\section*{The Coulomb cusp and the convergence of configuration interaction in a flat dot}

Two identical carriers with charge of magnitude $e$ and isotropic effective mass $m^*$ move in a plane of zero thickness. They are confined by a parabolic potential and embedded in a uniform medium of permittivity $\epsilon=\epsilon_0\epsilon_r$. At zero magnetic field their Hamiltonian is
\begin{equation}
H=\sum_{i=1}^{2}\left(-\frac{\hbar^2}{2m^*}\nabla_i^2+\frac12 m^*\omega^2r_i^2\right)+\frac{e^2}{4\pi\epsilon\,|\mathbf r_1-\mathbf r_2|}.
\label{eq:H}
\end{equation}
Each carrier is a fermion with a spin or pseudospin $1/2$ that does not enter $H$. The oscillator length, the effective Bohr radius and the coupling constant are
\begin{equation}
\ell=\sqrt{\frac{\hbar}{m^*\omega}},\qquad a_B=\frac{4\pi\epsilon\hbar^2}{m^*e^2},\qquad g=\frac{\ell}{\sqrt2\,a_B}.
\end{equation}
Configuration interaction (CI) means the diagonalisation of $H$ in a finite space spanned by products of one-particle oscillator functions. The results below hold under these premises.

\subsection*{Problem 1. The wave function at contact}

Separate the centre-of-mass motion. Find the first two terms of a state of relative angular momentum $m$ at small separation $r=|\mathbf r_1-\mathbf r_2|$, and assign the spin states.

\paragraph{Solution.}
Introduce $\mathbf X=(\mathbf r_1+\mathbf r_2)/(\sqrt2\,\ell)$ and $\boldsymbol\rho=(\mathbf r_1-\mathbf r_2)/(\sqrt2\,\ell)$. Since $e^2/(4\pi\epsilon\ell)=\hbar\omega\,\ell/a_B$,
\begin{equation}
\frac{H}{\hbar\omega}=\frac12\left(-\nabla_X^2+X^2\right)+h,\qquad
h=h_0+\frac g\rho,\qquad h_0=\frac12\left(-\nabla_\rho^2+\rho^2\right).
\end{equation}
The centre of mass is an oscillator with energy $(Q+1)\hbar\omega$, where $Q=0,1,\dots$ counts its quanta. Write the relative state as $\psi(\rho)e^{im\varphi}/\sqrt{2\pi}$, with $\int_0^\infty\psi^2\rho\,d\rho=1$, and let $E$ be its energy in units of $\hbar\omega$. The radial equation depends on $m^2$, so in radial formulas $m$ stands for $|m|$:
\begin{equation}
-\frac12\left(\psi''+\frac{\psi'}{\rho}-\frac{m^2}{\rho^2}\psi\right)+\left(\frac{\rho^2}{2}+\frac g\rho\right)\psi=E\psi .
\label{eq:radial}
\end{equation}
Near the origin one solution behaves as $\rho^m$. The other behaves as $\rho^{-m}$, or as $\ln\rho$ for $m=0$, and is rejected because its kinetic energy diverges. Expand the regular solution as
\begin{equation}
\psi=\sum_{k\ge0}f_k\chi_k,\qquad \chi_k=\rho^{m+k}e^{-\rho^2/2},\qquad f_0=A\neq0 .
\label{eq:series}
\end{equation}
Differentiation gives $h_0\chi_k=(m+k+1)\chi_k-\frac12k(k+2m)\chi_{k-2}$, and $\chi_k/\rho=\chi_{k-1}$. Collecting the coefficient of $\chi_{k-1}$ in Eq.~\eqref{eq:radial}, with $f_{-1}=0$, yields
\begin{equation}
\frac12(k+1)(k+2m+1)f_{k+1}=g f_k+(k+m-E)f_{k-1}.
\label{eq:rec}
\end{equation}
For $k=0$ this reads $f_1=2gA/(2m+1)$. The Gaussian has no linear term and $2g\rho=r/a_B$, so
\begin{equation}
\psi\propto r^{|m|}\left[1+\frac{r}{(2|m|+1)\,a_B}+O(r^2)\right].
\label{eq:cusp}
\end{equation}
This is the cusp condition. The linear coefficient contains neither $E$ nor $\omega$: it is fixed by the cancellation of the Coulomb singularity against the kinetic energy.

Exchange of the particles sends $\varphi$ to $\varphi+\pi$ and multiplies the orbital state by $(-1)^m$. Singlets therefore have even $m$ and triplets odd $m$. The centrifugal term grows with $|m|$, so the lowest singlet has $m=0$, with linear coefficient $1/a_B$, and the lowest triplet has $|m|=1$, with coefficient $1/(3a_B)$.

\subsection*{Problem 2. What an oscillator-product basis contains}

(a) Show that no finite sum of oscillator products reproduces the linear term in Eq.~\eqref{eq:cusp}. (b) Reduce CI in the space $\mathcal V_K$ of products with at most $K$ quanta in total to a radial problem. (c) Relate $\mathcal V_K$ to the space $\mathcal W_S$ of products in which each orbital has at most $S$ quanta.

\paragraph{Solution.}
(a) Each product is a polynomial times a Gaussian. At fixed centre of mass a finite sum of products thus has a convergent Taylor series in the Cartesian components of $\mathbf r_1-\mathbf r_2$, or equivalently in $z=re^{i\varphi}$ and $\bar z$. The monomial $z^p\bar z^q$ has angular momentum $m=p-q$ and radial power $p+q=|m|+2\min(p,q)$. The component with angular momentum $m$ is consequently
\begin{equation}
r^{|m|}\left(\alpha_0+\alpha_2r^2+\alpha_4r^4+\cdots\right)e^{im\varphi}.
\end{equation}
The power $r^{|m|+1}$ is absent, whatever the number of products and whatever their widths and centres.

(b) $\mathcal V_K$ is the sum of the eigenspaces of the noninteracting Hamiltonian with energies up to $(K+2)\hbar\omega$. It is therefore also spanned by products of centre-of-mass states and eigenstates of $h_0$. The latter have the radial functions
\begin{equation}
R_n=\sqrt{\frac{2\,n!}{(n+m)!}}\;\rho^mL_n^m(\rho^2)\,e^{-\rho^2/2},\qquad h_0R_n=(2n+m+1)R_n ,
\end{equation}
where $L_n^m$ is an associated Laguerre polynomial, and the truncation is $Q+2n+m\le K$. The interaction conserves the centre-of-mass state and the relative angular momentum, so the CI matrix splits into blocks. The block with $Q=0$ and given $m$ contains $R_0,\dots,R_{N-1}$, with
\begin{equation}
N=\left\lfloor\frac{K-m}{2}\right\rfloor+1 .
\label{eq:NK}
\end{equation}
Call the lowest eigenvalue of $h$ in this block $E_N$.

(c) Counting quanta gives $\mathcal V_S\subset\mathcal W_S\subset\mathcal V_{2S}$. By the variational principle, the lowest energy of given spin in $\mathcal W_S$ lies between those in $\mathcal V_{2S}$ and $\mathcal V_S$.

\subsection*{Problem 3. The tail of the expansion}

Expand an eigenfunction as $\psi=\sum_nc_nR_n$ and find $c_n$ at large $n$.

\paragraph{Solution.}
Rodrigues' formula and $n$ integrations by parts give, for $p\ge0$,
\begin{equation}
\int_0^\infty x^{m+p}e^{-x}L_n^m(x)\,dx=\frac{(-p)_n}{n!}\,\Gamma(m+p+1),
\end{equation}
where $(y)_n=y(y+1)\cdots(y+n-1)$. With $x=\rho^2$ and $p=k/2$,
\begin{equation}
\langle R_n|\chi_k\rangle=\frac{\Gamma(m+1+k/2)\,(-k/2)_n}{\sqrt{2\,n!\,(n+m)!}} .
\label{eq:overlap}
\end{equation}
For even $k$ the overlap vanishes once $n>k/2$. For odd $k$, $(-k/2)_n=\Gamma(n-k/2)/\Gamma(-k/2)$, and Stirling's formula shows that the overlap falls as $n^{-(m+k+2)/2}$.

Subtract the first $2q$ terms of Eq.~\eqref{eq:series} from $\psi$. The remainder starts with $\rho^{m+2q}$ and has Gaussian decay, so it stays square integrable after $q$ applications of $h_0$. Its expansion coefficients are therefore $O(n^{-q})$, and $q$ may be chosen as large as needed. The tail of $c_n$ is thus governed by the lowest odd term, $k=1$, which is the cusp. Using $f_1=2gA/(2m+1)$, $\Gamma(m+\frac32)=(m+\frac12)\Gamma(m+\frac12)$ and $\Gamma(-\frac12)=-2\sqrt\pi$, we obtain
\begin{equation}
c_n=-\frac{gA\,\Gamma(m+\frac12)}{2\sqrt{2\pi}}\;n^{-(m+3)/2}\left[1+O(n^{-1})\right].
\label{eq:tail}
\end{equation}

\subsection*{Problem 4. The error of the CI energy}

Let $\psi$ be the lowest state of given $m$, with energy $E$, and let $E'>E$ be the next level of the same $m$. Find $E_N-E$ for large $N$ at fixed $g>0$, without expanding in $g$.

\paragraph{Solution.}
Let $t=\sum_{n\ge N}c_nR_n$ be the part of $\psi$ outside the basis. By Eq.~\eqref{eq:tail}, its oscillator energy is
\begin{equation}
T_N=\langle t|h_0|t\rangle=\sum_{n\ge N}(2n+m+1)c_n^2=\frac{C_m}{N^{m+1}}\left[1+O(N^{-1})\right],
\end{equation}
with
\begin{equation}
C_m=\frac{g^2A^2\,\Gamma(m+\frac12)^2}{4\pi(m+1)} .
\label{eq:C}
\end{equation}
We show that $T_N$ is the leading part of the error.

First, $\langle t|t\rangle\le T_N/(2N)$, because $h_0$ exceeds $2N$ on every omitted function. Second, the ground-state energy of the two-dimensional hydrogen problem gives $-\frac12\nabla_\rho^2-Z/\rho\ge-2Z^2$ for any $Z>0$. The kinetic energy of $t$ is less than $T_N$, so the choice $Z=\sqrt N$ bounds its Coulomb energy:
\begin{equation}
W=g\langle t|\rho^{-1}|t\rangle\le g\left(\frac{T_N}{Z}+2Z\langle t|t\rangle\right)\le\frac{2g\,T_N}{\sqrt N}.
\end{equation}

Any real trial function in the basis that is not orthogonal to $\psi$ can be scaled to the form $u=\psi-t+\delta$, where $\delta$ lies in the basis and $\langle\psi|\delta\rangle=0$. Since $(h-E)\psi=0$ and $h_0$ does not connect $\delta$ with $t$,
\begin{equation}
\langle u|h-E|u\rangle=T_N+W-E\langle t|t\rangle-2g\langle\delta|\rho^{-1}|t\rangle+\langle\delta|h-E|\delta\rangle .
\label{eq:form}
\end{equation}
The choice $\delta=0$ shows that $E_N-E\le T_N[1+O(N^{-1/2})]$.

For a lower bound put $\kappa=1-E/E'$ and $y^2=g\langle\delta|\rho^{-1}|\delta\rangle$. Because $\delta$ is orthogonal to $\psi$, the last term of Eq.~\eqref{eq:form} is at least $\kappa\langle\delta|h|\delta\rangle\ge\kappa y^2$. By the Cauchy--Schwarz inequality the last two terms together are then at least $\kappa y^2-2y\sqrt W\ge-W/\kappa$. For the minimising $u$, the fraction of the squared norm orthogonal to $\psi$ is at most $(E_N-E)/(E'-E)$, and $\langle\psi|u\rangle=1-\langle t|t\rangle$; hence $\langle u|u\rangle=1+O(T_N)$. The two bounds agree at leading order:
\begin{equation}
E_N-E=\frac{C_m}{N^{m+1}}\left[1+O(N^{-1/2})\right].
\label{eq:law}
\end{equation}

Let $A_0$ and $A_1$ be the contact amplitudes $A$ of the lowest singlet and triplet. Since $N\simeq K/2$, their energy errors in $\mathcal V_K$ at large $K$ are
\begin{equation}
\Delta_{\rm s}\simeq\hbar\omega\,\frac{g^2A_0^2}{2K},\qquad
\Delta_{\rm t}\simeq\hbar\omega\,\frac{g^2A_1^2}{8K^2}.
\end{equation}
The singlet error decays more slowly, so at large $K$ CI underestimates the height of the triplet above the singlet. By Problem 2(c), the errors in $\mathcal W_S$ are bounded above and below by constant multiples of $S^{-1}$ for the singlet and $S^{-2}$ for the triplet.

\subsection*{Problem 5. A reference state and its CI matrix}

(a) Find the coupling at which the series \eqref{eq:series} ends with the cusp term, and evaluate $C_1$ there. (b) Find the matrix of $h$ in the basis $R_n$.

\paragraph{Solution.}
(a) The series ends if $f_2=f_3=0$. Given $f_2=0$, Eq.~\eqref{eq:rec} with $k=2$ requires $E=m+2$. With $k=1$ it then requires $gf_1=A$. Together with $f_1=2gA/(2m+1)$ this gives
\begin{equation}
g^2=m+\frac12,\qquad E=m+2,\qquad \psi=A\rho^m\left(1+\frac\rho g\right)e^{-\rho^2/2}.
\label{eq:closed}
\end{equation}
This function has no node at $\rho>0$, so it is the lowest state of its $m$. The condition on $g$ is equivalent to $\ell^2=(2m+1)a_B^2$. Normalisation gives
\begin{equation}
\frac{2}{A^2}=\Gamma(m+1)+\frac2g\,\Gamma\!\left(m+\frac32\right)+\frac{\Gamma(m+2)}{g^2}.
\end{equation}
For $m=1$ we have $g^2=3/2$ and $2/A^2=7/3+\sqrt{3\pi/2}$, so that Eq.~\eqref{eq:C} becomes
\begin{equation}
C_1=\frac{g^2A^2}{32}=0.0208.
\end{equation}

(b) The generating function of the Laguerre polynomials gives
\begin{equation}
L_n^m=\sum_{j=0}^{n}b_{n-j}L_j^{m-1/2},\qquad b_j=\frac{\Gamma(j+\frac12)}{\sqrt\pi\,j!}.
\end{equation}
In the variable $x=\rho^2$ the matrix element of $1/\rho$ carries the weight $x^{m-1/2}e^{-x}$. Under this weight the $L_j^{m-1/2}$ are orthogonal, with squared norm $\Gamma(j+m+\frac12)/j!$. Therefore
\begin{equation}
h_{nn'}=(2n+m+1)\delta_{nn'}+g\sqrt{\frac{n!\,n'!}{(n+m)!\,(n'+m)!}}\sum_{j=0}^{\min(n,n')}b_{n-j}\,b_{n'-j}\,\frac{\Gamma(j+m+\frac12)}{j!}.
\label{eq:matrix}
\end{equation}

\subsection*{Problem 6. The two-hole triplet in a germanium dot}

Model two holes in a flat Ge dot by Eq.~\eqref{eq:H}: a single parabolic band with an assumed in-plane mass $m^*=0.06\,m_e$, whose Kramers doublet acts as a pseudospin decoupled from the orbital motion. Take for $\epsilon_r$ the static dielectric constant of Ge, 16.2 (compiled room-temperature value, Ioffe Institute). Assume the confinement for which the lowest triplet has the form \eqref{eq:closed}. Find the length of its cusp, its CI error as a function of $N$, and the basis needed for an error below 1 $\mu$eV.

\paragraph{Solution.}
The Bohr radius of the model is $a_B=14.3$ nm. For $|m|=1$ the assumed confinement is
\begin{equation}
\ell=\sqrt3\,a_B=24.7\ \text{nm},\qquad
\hbar\omega=\frac{\hbar^2}{3m^*a_B^2}=2.07\ \text{meV}.
\end{equation}
With the centre of mass in its ground state, the orbital wave function is
\begin{equation}
\Psi\propto r\,e^{\pm i\varphi}\left(1+\frac{r}{3a_B}\right)\exp\left(-\frac{r_1^2+r_2^2}{2\ell^2}\right).
\end{equation}
The cusp length is $3a_B=42.9$ nm, and the total energy is $(1+E)\hbar\omega=4\hbar\omega=8.29$ meV.

Diagonalising Eq.~\eqref{eq:matrix} with $m=1$ and $g^2=3/2$ gives the error $\Delta_{\rm t}=(E_N-3)\hbar\omega$. Equation~\eqref{eq:law} gives its asymptote $\hbar\omega C_1/N^2$, with $\hbar\omega C_1=43.2$ $\mu$eV.

\begin{center}
\begin{tabular}{rccc}
\hline
$N$ & $\Delta_{\rm t}$ ($\mu$eV) & $\hbar\omega C_1/N^2$ ($\mu$eV) & ratio\\
\hline
1 & 177 & 43.2 & 4.10\\
2 & 19.7 & 10.8 & 1.83\\
4 & 3.77 & 2.70 & 1.40\\
8 & 0.827 & 0.674 & 1.23\\
16 & 0.192 & 0.169 & 1.14\\
32 & 0.0459 & 0.0422 & 1.09\\
\hline
\end{tabular}
\end{center}

The ratio of the error to its asymptote falls towards one. The tabulated errors are those of the lowest triplet in the whole space $\mathcal V_K$. Indeed, every other triplet block has either $Q\ge1$, or $|m|\ge3$ and thus $E>4$. It therefore lies at least $\hbar\omega$ above the true triplet, whereas $\Delta_{\rm t}<\hbar\omega$ already at $N=1$.

The CI error $\Delta_{\rm t}$ approaches its asymptote $\hbar\omega C_1/N^2$, a straight line of slope $-2$ on logarithmic axes, from above as $N$ grows. Both are plotted for the lowest triplet with $g^2=3/2$ and $\hbar\omega=2.07$ meV, and the horizontal line marks the target of 1 $\mu$eV. The asymptote crosses this line before the CI error does, so it slightly underestimates the basis needed.

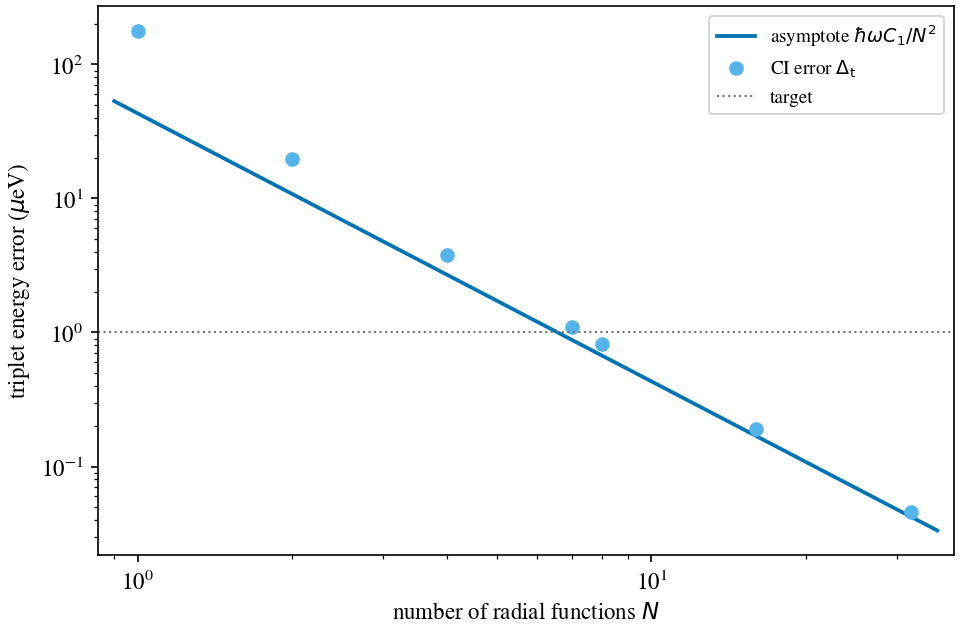

For $N=7$ the error is 1.10 $\mu$eV, above the target, and for $N=8$ it is below the target. Since $E_N$ does not increase with $N$, Eq.~\eqref{eq:NK} requires $K\ge15$. The space $\mathcal W_S$ is built from $(S+1)(S+2)/2$ orbitals. By Problem 2(c), reaching the target in it requires at least $S=8$, or 45 orbitals, and is guaranteed by $S=15$, or 136 orbitals.

The relative state of this model triplet is a combination of just two functions, $\chi_0=\rho\,e^{-\rho^2/2}$ and $\chi_1=\rho^2e^{-\rho^2/2}$. The first is proportional to $R_0$. The second is the cusp term, which no finite oscillator-product basis contains. Adding $\chi_1$ to the basis with $N=1$ removes the entire error of 177 $\mu$eV, while adding oscillator functions reduces it asymptotically as $N^{-2}$.